\section{The pseudo-Brewster angle of an absorbing medium}

The reflectance $R_p$ of a transparent medium for $p$-polarised light vanishes at the Brewster angle. For an absorbing medium the zero is replaced by a minimum at a nonzero value. The angle of this minimum is called here the pseudo-Brewster angle $\theta_{\mathrm{pB}}$. It follows from a cubic equation in $\sin^2\theta$ whose coefficients contain the complex permittivity and no approximation.

\subsection*{Premises and conventions}

A plane wave of vacuum wavenumber $k_0$ falls from vacuum ($z<0$) at the angle $\theta$ to the normal onto a plane, sharp interface at $z=0$. The region $z>0$ is filled by a homogeneous, isotropic, linear and non-magnetic medium. An opaque film is represented by this half-space, so no wave returns from its back face. Fields vary as $e^{-i\omega t}$. The relative permittivity is then
\begin{equation}
\varepsilon=\varepsilon_1+i\varepsilon_2=(n+i\kappa)^2,\qquad \varepsilon_2>0,
\end{equation}
where the positive sign of $\varepsilon_2$ expresses absorption. We write
\begin{equation}
u=\sin^2\theta,\qquad |\varepsilon|^2=\varepsilon_1^2+\varepsilon_2^2,\qquad 0<\theta<\frac{\pi}{2}.
\end{equation}
Because $du/d\theta=\sin 2\theta>0$ in this open interval, $R_p$ is stationary in $\theta$ exactly where it is stationary in $u$.

\subsection*{The reflection coefficient}

For $p$ polarisation the magnetic field has the single component $H_y$, with the plane of incidence as the $xz$ plane. Apart from the common factor $e^{ik_0x\sin\theta}$ and the incident amplitude,
\begin{equation}
H_y=
\begin{cases}
e^{ik_0z\cos\theta}+r_p\,e^{-ik_0z\cos\theta}, & z<0,\\
\tau\,e^{ik_0qz}, & z>0.
\end{cases}
\end{equation}
The wave equation in the medium requires $\sin^2\theta+q^2=\varepsilon$, hence
\begin{equation}
q=\sqrt{\varepsilon-u},\qquad \operatorname{Im}q>0,
\end{equation}
where the sign makes the transmitted wave decay. Since $\operatorname{Im}q^2=2\operatorname{Re}q\,\operatorname{Im}q=\varepsilon_2>0$, the real part of $q$ is positive as well.

The tangential fields $H_y$ and $E_x$ are continuous at $z=0$. Maxwell's equation $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$ gives $E_x\propto\varepsilon^{-1}\partial_zH_y$ with the same factor on both sides. The two conditions are
\begin{equation}
1+r_p=\tau,\qquad \cos\theta\,(1-r_p)=\frac{q}{\varepsilon}\,\tau .
\end{equation}
Elimination of $\tau$ yields
\begin{equation}
r_p=\frac{\varepsilon\cos\theta-q}{\varepsilon\cos\theta+q}=\frac{1-Z}{1+Z},\qquad
Z=\frac{\sqrt{\varepsilon-u}}{\varepsilon\sqrt{1-u}} .
\end{equation}
Here $r_p$ refers to magnetic amplitudes. Incident and reflected waves travel in the same medium at equal angles to the normal, so the reflectance is $R_p=|r_p|^2$.

\subsection*{The condition for a stationary reflectance}

The square of $Z$ gives
\begin{equation}
1-Z^2=\frac{\varepsilon^2(1-u)-(\varepsilon-u)}{\varepsilon^2(1-u)}
=\frac{(\varepsilon-1)\,[\varepsilon-u(\varepsilon+1)]}{\varepsilon^2(1-u)} .
\end{equation}
The second form follows from $\varepsilon^2-\varepsilon=\varepsilon(\varepsilon-1)$ and $\varepsilon^2-1=(\varepsilon-1)(\varepsilon+1)$. The imaginary part of $\varepsilon-u(\varepsilon+1)$ is $\varepsilon_2(1-u)$, which is positive for $u<1$. Therefore $Z^2\neq1$, and $r_p$ is finite and has no zero in the interval. The logarithm of $R_p$ can thus be differentiated.

With a prime for $d/du$,
\begin{equation}
\frac{r_p'}{r_p}=-\frac{Z'}{1-Z}-\frac{Z'}{1+Z}=-\frac{2Z'}{1-Z^2}.
\end{equation}
Differentiation of $Z^2=(\varepsilon-u)/[\varepsilon^2(1-u)]$ gives
\begin{equation}
2ZZ'=\frac{-(1-u)+(\varepsilon-u)}{\varepsilon^2(1-u)^2}=\frac{\varepsilon-1}{\varepsilon^2(1-u)^2}.
\end{equation}
The factor $\varepsilon-1$ cancels in the quotient:
\begin{equation}
\frac{2Z'}{1-Z^2}=\frac{1}{Z(1-u)[\varepsilon-u(\varepsilon+1)]}
=\frac{W}{\sqrt{1-u}},
\end{equation}
with
\begin{equation}
W(u)=\frac{\varepsilon}{\sqrt{\varepsilon-u}\,[\varepsilon-u(\varepsilon+1)]}.
\end{equation}
For real $u$ one has $(\ln R_p)'=2\operatorname{Re}(r_p'/r_p)$. Consequently
\begin{equation}
\frac{d\ln R_p}{du}=-\frac{2}{\sqrt{1-u}}\operatorname{Re}W(u),
\label{eq:pbslope}
\end{equation}
and a stationary point requires $\operatorname{Re}W=0$.

\subsection*{From the condition to the cubic}

A number with vanishing real part has a real square. At a stationary point $W^2$, and with it $1/W^2$, is therefore real:
\begin{equation}
\operatorname{Im}\left[(\varepsilon-u)\left(1-u-\frac{u}{\varepsilon}\right)^2\right]=0.
\label{eq:pbim}
\end{equation}
Squaring removes the root $\sqrt{\varepsilon-u}$. It also admits points where $W$ itself is real, so \eqref{eq:pbim} is at this stage a necessary condition.

Expansion of the bracket gives
\begin{equation}
\begin{aligned}
(\varepsilon-u)\left(1-u-\frac{u}{\varepsilon}\right)^2
={}&\varepsilon(1-u)^2-2u(1-u)-u(1-u)^2\\
&+\frac{u^2+2u^2(1-u)}{\varepsilon}-\frac{u^3}{\varepsilon^2}.
\end{aligned}
\end{equation}
The terms without $\varepsilon$ are real. For the others,
\begin{equation}
\operatorname{Im}\varepsilon=\varepsilon_2,\qquad
\operatorname{Im}\frac1\varepsilon=-\frac{\varepsilon_2}{|\varepsilon|^2},\qquad
\operatorname{Im}\frac1{\varepsilon^2}=-\frac{2\varepsilon_1\varepsilon_2}{|\varepsilon|^4}.
\end{equation}
The imaginary part is therefore
\begin{equation}
\varepsilon_2\left[(1-u)^2-\frac{3u^2-2u^3}{|\varepsilon|^2}+\frac{2\varepsilon_1u^3}{|\varepsilon|^4}\right].
\end{equation}
Division by $\varepsilon_2>0$ and multiplication by $|\varepsilon|^2$ turn \eqref{eq:pbim} into
\begin{equation}
\boxed{\;|\varepsilon|^2(1-u)^2-3u^2+2u^3\left(1+\frac{\varepsilon_1}{|\varepsilon|^2}\right)=0,\qquad u=\sin^2\theta_{\mathrm{pB}}\;}
\label{eq:pbcubic}
\end{equation}

\subsection*{Which root is the minimum}

The slope \eqref{eq:pbslope} has definite signs at the two ends of the interval. At normal incidence $W(0)=1/\sqrt{\varepsilon}$. The root $\sqrt\varepsilon=n+i\kappa$ has a positive real part, and so has its reciprocal. Hence $R_p$ falls with $u$ at first.

At grazing incidence put $s=\sqrt{\varepsilon-1}$, with $\operatorname{Re}s>0$. Then
\begin{equation}
\operatorname{Re}W(1)=-\operatorname{Re}\frac{s^2+1}{s}=-\operatorname{Re}s\left(1+\frac{1}{|s|^2}\right)<0,
\end{equation}
so $R_p$ rises with $u$ near $u=1$. Since $W$ is continuous on $0\le u\le1$, the smallest value of $R_p$ lies inside the interval, at a stationary point. That point is a root of \eqref{eq:pbcubic}.

To count the roots, substitute $t=\tan^2\theta$, that is $u=t/(1+t)$ and $1-u=1/(1+t)$. Multiplication of \eqref{eq:pbcubic} by $(1+t)^3$ gives
\begin{equation}
|\varepsilon|^2+|\varepsilon|^2t-3t^2-\left(1-\frac{2\varepsilon_1}{|\varepsilon|^2}\right)t^3=0 .
\label{eq:pbt}
\end{equation}
The interval $0<u<1$ corresponds to $t>0$. Suppose that
\begin{equation}
|\varepsilon|^2\ge2\varepsilon_1,\qquad\text{equivalently}\qquad|\varepsilon-1|\ge1 .
\label{eq:pbcond}
\end{equation}
The nonzero coefficients of \eqref{eq:pbt} then change sign once. By Descartes' rule of signs there is one positive root. It is the one stationary point of $R_p$, with a negative slope before it and a positive slope after it. Under \eqref{eq:pbcond} the cubic is thus necessary and sufficient for the minimum. Every medium with $\varepsilon_1\le0$ satisfies \eqref{eq:pbcond}, because then $|\varepsilon|^2>0\ge2\varepsilon_1$.

If $|\varepsilon-1|<1$, the coefficients change sign twice and there are at most two positive roots. The minimum is among them, and it is the root with the smaller $R_p$.

\subsection*{The transparent limit}

Let $\varepsilon_2\to0$ with $\varepsilon=\varepsilon_1>1$. Equation \eqref{eq:pbt} then factorises:
\begin{equation}
(\varepsilon-t)\left[\varepsilon+(\varepsilon+1)t+\left(1-\frac{2}{\varepsilon}\right)t^2\right]=0 .
\end{equation}
The first factor gives
\begin{equation}
\tan^2\theta=\varepsilon ,
\end{equation}
which is Brewster's law. At this angle $\cos^2\theta=1/(1+\varepsilon)$ and $\varepsilon-u=\varepsilon^2/(1+\varepsilon)$. Hence $\varepsilon\cos\theta=q$ and $R_p=0$, the lowest value a reflectance can take.

For $\varepsilon\ge2$ the square bracket is positive for all $t>0$. For $1<\varepsilon<2$ it has one positive root. This root differs from $t=\varepsilon$, where the bracket equals $2\varepsilon^2$. The equation $\varepsilon\cos\theta=q$ has, after squaring, the single solution $t=\varepsilon$, so $R_p>0$ at the additional root, which is therefore not the minimum.

\subsection*{Solution in closed form}

Let $\varepsilon_2>0$ and let \eqref{eq:pbcond} hold. Define the phase $\psi$ by $\varepsilon=|\varepsilon|e^{i\psi}$, with $0<\psi<\pi$, and set $\xi=3/|\varepsilon|$. With $y=1/t=\cot^2\theta$, division of \eqref{eq:pbt} by $|\varepsilon|^2t^3$ gives
\begin{equation}
y^3+y^2-\frac{3y}{|\varepsilon|^2}-\frac{1}{|\varepsilon|^2}+\frac{2\cos\psi}{|\varepsilon|^3}=0 .
\label{eq:pby}
\end{equation}
The shift $y=(w-1)/3$ removes the quadratic term. After multiplication by 27,
\begin{equation}
w^3-3(1+\xi^2)\,w+2(1+\xi^3\cos\psi)=0 .
\end{equation}
Insert $w=2\sqrt{1+\xi^2}\cos\phi$ and use $4\cos^3\phi-3\cos\phi=\cos3\phi$. The result is
\begin{equation}
\cos3\phi=-\frac{1+\xi^3\cos\psi}{(1+\xi^2)^{3/2}} .
\label{eq:pbphi}
\end{equation}
The right-hand side lies between $-1$ and $1$. Indeed $|1+\xi^3\cos\psi|\le1+\xi^3$, and
\begin{equation}
(1+\xi^2)^3-(1+\xi^3)^2=\xi^2(3-2\xi+3\xi^2)>0,
\end{equation}
since the quadratic in parentheses has the negative discriminant $4-36$. All three roots $w$ are therefore real. They belong to $\phi$ and $\phi\pm2\pi/3$, where $\phi$ is chosen in $0\le\phi\le\pi/3$. This choice gives the largest $w$ and the largest $y$. As \eqref{eq:pby} has one positive root under \eqref{eq:pbcond}, the largest root is the required one:
\begin{equation}
\cot^2\theta_{\mathrm{pB}}=\frac{2\sqrt{1+\xi^2}\,\cos\phi-1}{3},\qquad \xi=\frac{3}{|\varepsilon|}.
\label{eq:pbclosed}
\end{equation}

\subsection*{Large permittivity}

Let $|\varepsilon|$ grow at fixed $\psi$. Put $\eta=1/|\varepsilon|$ and $y=\eta\sigma$ in \eqref{eq:pby}, then divide by $\eta^2$:
\begin{equation}
\eta\sigma^3+\sigma^2-3\eta\sigma-1+2\eta\cos\psi=0 .
\end{equation}
At $\eta=0$ the positive solution is $\sigma=1$, where the derivative of the left-hand side with respect to $\sigma$ is 2. By the implicit function theorem $\sigma$ is a smooth function of $\eta$ near this point. The terms of first order give $\sigma=1+(1-\cos\psi)\eta+O(\eta^2)$. Since $\tan^2\theta_{\mathrm{pB}}=|\varepsilon|/\sigma$,
\begin{equation}
\tan^2\theta_{\mathrm{pB}}=|\varepsilon|-1+\cos\psi+O\!\left(\frac{1}{|\varepsilon|}\right).
\end{equation}
The leading term replaces the permittivity in Brewster's law by its modulus. The next term lowers $\tan^2\theta_{\mathrm{pB}}$ by $1-\cos\psi$, which depends on the phase alone.

\subsection*{Illustration: an opaque photomask film}

Consider a model of an opaque chromium film on a photomask, illuminated from vacuum at 193 nm. The assumed optical constants are $n=0.9$ and $\kappa=1.6$, and the assumed thickness is 100 nm. The angles and reflectances below belong to this model and are not measured properties of chromium.

The permittivity has the components
\begin{equation}
\varepsilon_1=n^2-\kappa^2=-1.75,\qquad
\varepsilon_2=2n\kappa=2.88,\qquad
|\varepsilon|^2=11.36.
\end{equation}
As $\varepsilon_1$ is negative, \eqref{eq:pbcond} holds and the cubic has one root in $0<u<1$. This root and the angle are
\begin{equation}
u=0.7159,\qquad \theta_{\mathrm{pB}}=\arcsin\sqrt{u}=57.79^\circ .
\end{equation}
The closed form \eqref{eq:pbclosed} leads to the same angle, with $\xi=0.8902$, $\phi=0.6127$ rad and $\cot^2\theta_{\mathrm{pB}}=0.3969$.

Insertion into the reflection coefficient gives the following reflectances.
\begin{center}
\begin{tabular}{lc}
Angle of incidence & $R_p$\\ \hline
$0$ & 0.417\\
$\theta_{\mathrm{pB}}-10^\circ$ & 0.301\\
$\theta_{\mathrm{pB}}$ & 0.284\\
$\theta_{\mathrm{pB}}+10^\circ$ & 0.316
\end{tabular}
\end{center}
The value at $\theta_{\mathrm{pB}}$ is the smallest of the four and remains above zero. The leading large-permittivity rule $\tan^2\theta=|\varepsilon|$ would give 61.42$^\circ$, which is too large by 3.6$^\circ$ for this model.

The exact angle from \eqref{eq:pbclosed} is compared with the leading rule and with the two-term form $\tan^2\theta=|\varepsilon|-1+\cos\psi$ in the figure, where $|\varepsilon|$ varies and the phase is held at the film's value $\psi=121.3^\circ$. The leading rule lies above the exact curve and the two-term form below it, and both approach it as $|\varepsilon|$ grows, the two-term form more closely. At the modulus of the model film, marked by the vertical line, the second term brings no gain, since the two-term angle is too small by 4.1$^\circ$.

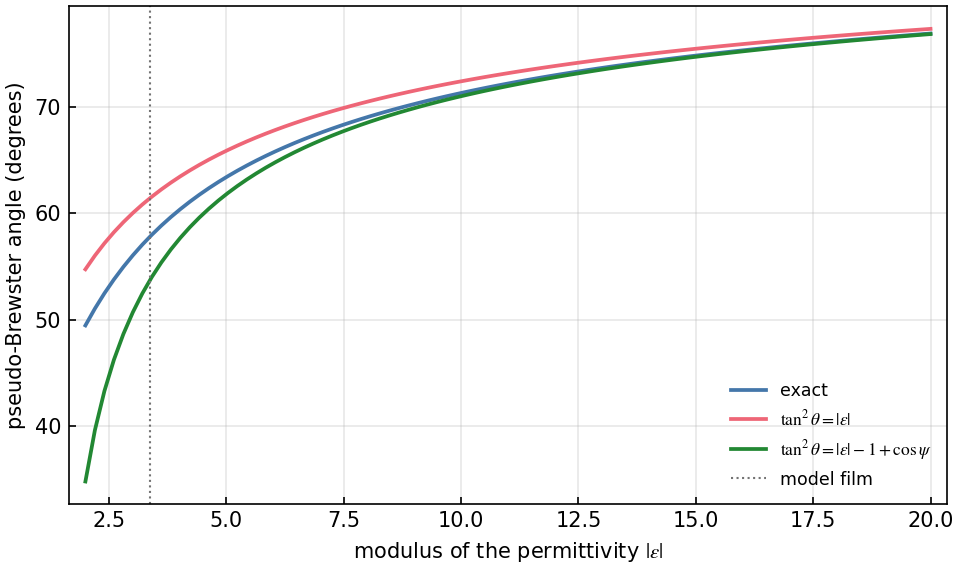

The wavelength and the thickness enter through the opacity of the film. At $\theta_{\mathrm{pB}}$ one passage to the back face and back multiplies the field amplitude by
\begin{equation}
\exp\left(-\frac{4\pi d}{\lambda}\operatorname{Im}\sqrt{\varepsilon-u}\right)=1.0 \times 10^{-5},
\end{equation}
where $d$ is the film thickness and $\lambda$ the vacuum wavelength. The half-space model sets this returning amplitude to zero.